Manley-Rowe relations for a pumped varactor: where the series resistance belongs

A varactor diode converts a 94 GHz signal to the lower sideband at 6 GHz with the help of a 100 GHz pump. The sideband load receives 10 nW. How much signal power crosses the diode terminals, and in which direction?

SETUP AND CONVENTIONS

The subscripts s, p and i denote the signal, the pump and the lower sideband, with fᵢ = fₚ − fₛ and ω = 2πf. Ideal filters let current flow at these three frequencies alone. All powers are time averages in the periodic steady state, and power entering an element counts as positive. Phasors are peak values, so a current phasor I heats a resistance r with the power ½r|I|².

The diode is a model: a junction capacitance in series with a resistance r, assumed to be 10 Ω. The junction is assumed to carry no conduction current. The sideband load has an assumed resistance R = 400 Ω, in series with a reactance that tunes out the mean junction capacitance at fᵢ.

Two sets of powers are needed:
- Pₛ, Pᵢ, Pₚ enter the diode terminals.
- Jₛ, Jᵢ, Jₚ enter the junction capacitance alone.

WRONG ATTEMPT (the result of this section is false)

"For three frequencies, the Manley-Rowe relations read

  Pₛ/fₛ = Pᵢ/fᵢ = −Pₚ/fₚ.

The load takes 10 nW out of the diode, so Pᵢ = −10 nW. Hence

  Pₛ = (fₛ/fᵢ) Pᵢ = −157 nW,
  Pₚ = −(fₚ/fᵢ) Pᵢ = 167 nW.

The negative Pₛ means that the diode sends signal power back to the source. It acts as a reflection amplifier at 94 GHz."

THE SYMPTOM

Add the three terminal powers of the attempt:

  Pₛ + Pᵢ + Pₚ = Pᵢ (fₛ + fᵢ − fₚ)/fᵢ = 0.

Nothing is left to heat the diode. Yet the sideband current flows through r as well as through R. Since the load power is ½R|Iᵢ|², this current alone heats r with (r/R) × 10 nW = 0.250 nW. In the steady state the mean stored energy does not change, so the terminal powers must add up to the total heat, which is positive. The attempt contradicts energy conservation.

THE FAULTY LINE

The fault is the first equation of the attempt. It puts terminal powers into a relation that holds for a lossless capacitor. The proof below shows which powers belong there.

MENDED DERIVATION

Step 1. The general relations.

Take a capacitor whose voltage is a continuous, single-valued function of its charge, v = g(q). Let f₁ and f₂ be incommensurate, and set θ₁ = 2πf₁t and θ₂ = 2πf₂t. The charge is a finite sum

  q = Σ Q(m,n) exp[j(mθ₁ + nθ₂)],

over positive and negative integers, with Q(−m,−n) = Q*(m,n). The voltage has the Fourier coefficients V(m,n). In this step the coefficients are two-sided, not peak phasors.

The current coefficient is jω(m,n)Q(m,n), with ω(m,n) = 2π(mf₁ + nf₂). Let P(m,n) be the power entering at the frequency |mf₁ + nf₂|, which combines the coefficients (m,n) and (−m,−n). Then

  P(m,n) = 2 Re[V(m,n) I*(m,n)] = 2ω(m,n) Im[V(m,n) Q*(m,n)].

Now define the stored energy W(q) as the integral of g over the charge. Because g is single-valued, W returns to its starting value when θ₁ advances by 2π. Therefore

  v ∂q/∂θ₁ = ∂W/∂θ₁

has zero average over θ₁ and θ₂. In Fourier form this average is the sum of m Im[V(m,n) Q*(m,n)] over all m and n. The terms (m,n) and (−m,−n) are equal, so it suffices to count m ≥ 0 with a factor of 2. This gives the first relation, and the same steps with θ₂ give the second:

  Σ(m = 0…∞) Σ(n = −∞…∞) m P(m,n)/(mf₁ + nf₂) = 0,
  Σ(n = 0…∞) Σ(m = −∞…∞) n P(m,n)/(mf₁ + nf₂) = 0.

The term m = n = 0 is left out. The proof used v = g(q) at the element whose powers are counted. The voltage across a series resistance depends on dq/dt, so the diode as a whole does not meet this premise.

Step 2. The three-frequency case.

The frequencies 94 GHz and 100 GHz are both whole numbers of gigahertz and hence commensurate. For this circuit the relations are therefore derived directly. Measure charge and voltage from the bias point and assume the junction law

  v = S₀q + bq².

Let the charge phasors be Qₛ, Qᵢ and Qₚ, with Qₚ real and positive. Squaring the charge produces a component at fₛ from fₚ − fᵢ, one at fᵢ from fₚ − fₛ, and one at fₚ from fₛ + fᵢ. The other products lie at zero frequency and at 2fₛ, 2fᵢ, 2fₚ, fₚ + fₛ, fₚ + fᵢ and fₛ − fᵢ. None of these coincides with a frequency at which current flows, so they carry no power. The junction voltages are

  Vₛ = S₀Qₛ + bQₚQᵢ*,
  Vᵢ = S₀Qᵢ + bQₚQₛ*,
  Vₚ = S₀Qₚ + bQₛQᵢ.

With I = jωQ and J = ½ Re(VI*), the S₀ terms drop out:

  Jₛ = −½ωₛ b Im(QₛQᵢQₚ*),
  Jᵢ = −½ωᵢ b Im(QₛQᵢQₚ*),
  Jₚ = +½ωₚ b Im(QₛQᵢQₚ*).

Hence

  Jₛ/fₛ = Jᵢ/fᵢ = −Jₚ/fₚ.

This has the form used in the attempt, but with junction powers.

Step 3. From the junction to the terminals.

Each current passes through r before it reaches the junction. At each of the three frequencies

  P = J + ½r|I|².

The sideband current follows from the load power, so the junction must supply the heat in r in addition to that power. With L = 10 nW for the load power,

  Jᵢ = −L(1 + r/R) = −10.2 nW,
  Jₛ = (fₛ/fᵢ) Jᵢ = −161 nW.

The junction does send out signal power. Whether any of it leaves the diode depends on the heat that the signal current produces in r.

Step 4. The signal current.

Write S₁ = bQₚ, which is fixed because the pump source is taken to hold its current amplitude constant. The tuning reactance cancels S₀ in the sideband loop, which leaves

  S₁Qₛ* + jωᵢ(r + R)Qᵢ = 0, so Qᵢ = jS₁Qₛ*/[ωᵢ(r + R)].

Insert this into Vₛ and use Qₛ = Iₛ/(jωₛ). The mixing term becomes −ρIₛ, with

  ρ = S₁²/[ωₛωᵢ(r + R)].

The junction thus presents the resistance −ρ to the signal, and the terminals present r − ρ. Since Jₛ = −½ρ|Iₛ|², the signal heat in r is −Jₛr/ρ. The terminal power is

  Pₛ = Jₛ(1 − r/ρ) = (fₛ/fᵢ) L (1 + r/R)(r/ρ − 1).

For r = 0 this reduces to −(fₛ/fᵢ)L, the value in the attempt.

SIZE OF THE ERROR

Assume a mean capacitance 1/S₀ = 25 fF, a modulation ratio S₁/S₀ = 0.2 and a pump current amplitude of 12 mA. The slope of the junction law, S₀ + 2bq, then stays positive over the whole charge swing. The model gives

  ρ = 7.01 Ω,
  r − ρ = 2.99 Ω.

The series resistance exceeds ρ, so the terminal resistance is positive. The signal budget is:

  Power entering the junction: −161 nW
  Signal heat in r: 229 nW
  Power entering the terminals: 68.5 nW

The diode absorbs 68.5 nW from the signal source. The attempt claimed −157 nW. Its error, claimed minus correct, is −225 nW, and the sign is wrong: the supposed reflection amplifier is an absorber.

The pump budget is wrong too. The junction takes 171 nW from the pump for the conversion, while the pump current heats r with 0.720 mW. The terminals therefore need 0.720 mW, which is 4320 times the 167 nW of the attempt.

The next table varies r while the load power, R, S₀ and S₁ stay fixed. The additional values of r are assumed.

  r (Ω) | correct Pₛ (nW) | error of the attempt (nW)
  0 | −157 | 0
  2 | −113 | −43.3
  5 | −46.9 | −110
  10 | 68.5 | −225

The sign of Pₛ changes where r = ρ, that is, where

  r(r + R) = S₁²/(ωₛωᵢ).

With R = 400 Ω this happens at r = 7.06 Ω. Conversely, with r = 10 Ω the terminals show a negative resistance when R is smaller than S₁²/(ωₛωᵢr) − r = 277 Ω. A smaller load resistance lets more sideband current flow for a given signal current, which raises ρ.

The correct Pₛ starts at the attempt's value for r = 0, rises with r and crosses zero at r = 7.06 Ω, while the attempt's value stays constant. Both are plotted against r for the same signal and pump frequencies, with the load power fixed at 10 nW, R = 400 Ω, 1/S₀ = 25 fF and S₁/S₀ = 0.2.

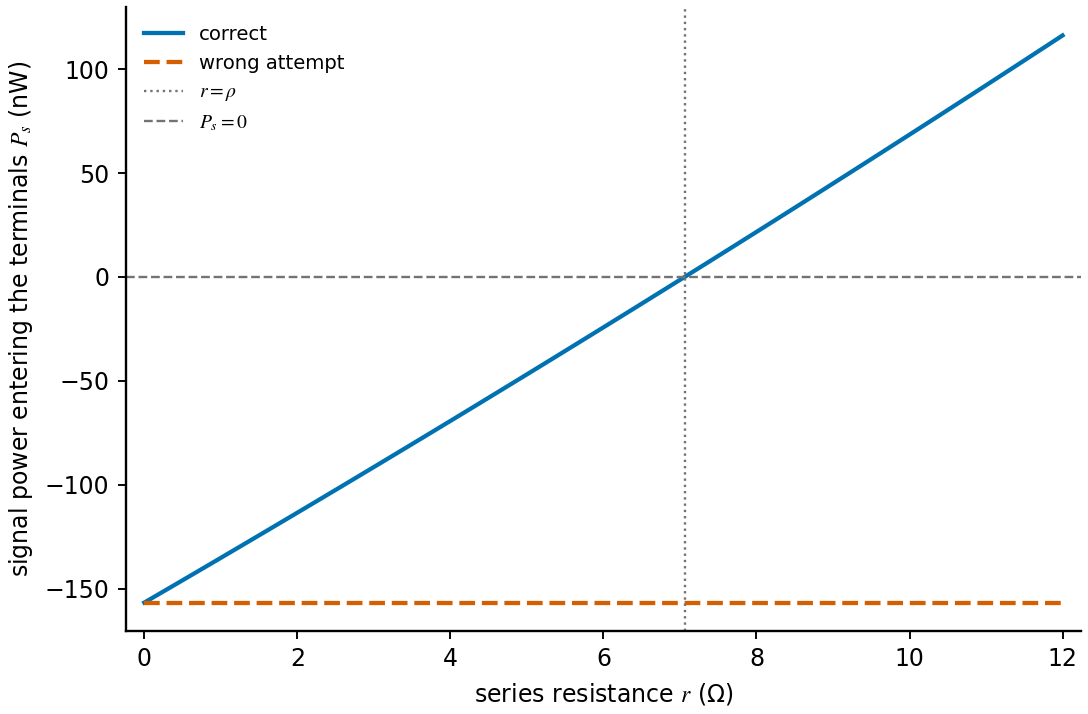

FORWARD CONDUCTION

The same bookkeeping covers a junction that conducts. Place a conduction branch in parallel with the capacitance. The terminal current then splits between the two, and the terminal power at each frequency is

  P(m,n) = J(m,n) + D(m,n),

where D(m,n) is the power entering the series resistance and the conduction branch together. The Manley-Rowe relations apply to J, so under the premises of Step 1 the terminal powers obey

  Σ(m = 0…∞) Σ(n = −∞…∞) m [P(m,n) − D(m,n)]/(mf₁ + nf₂) = 0,

and likewise with the factor n and the summation ranges exchanged. Subtract the power entering the resistive elements at each frequency first, and then divide by the frequency.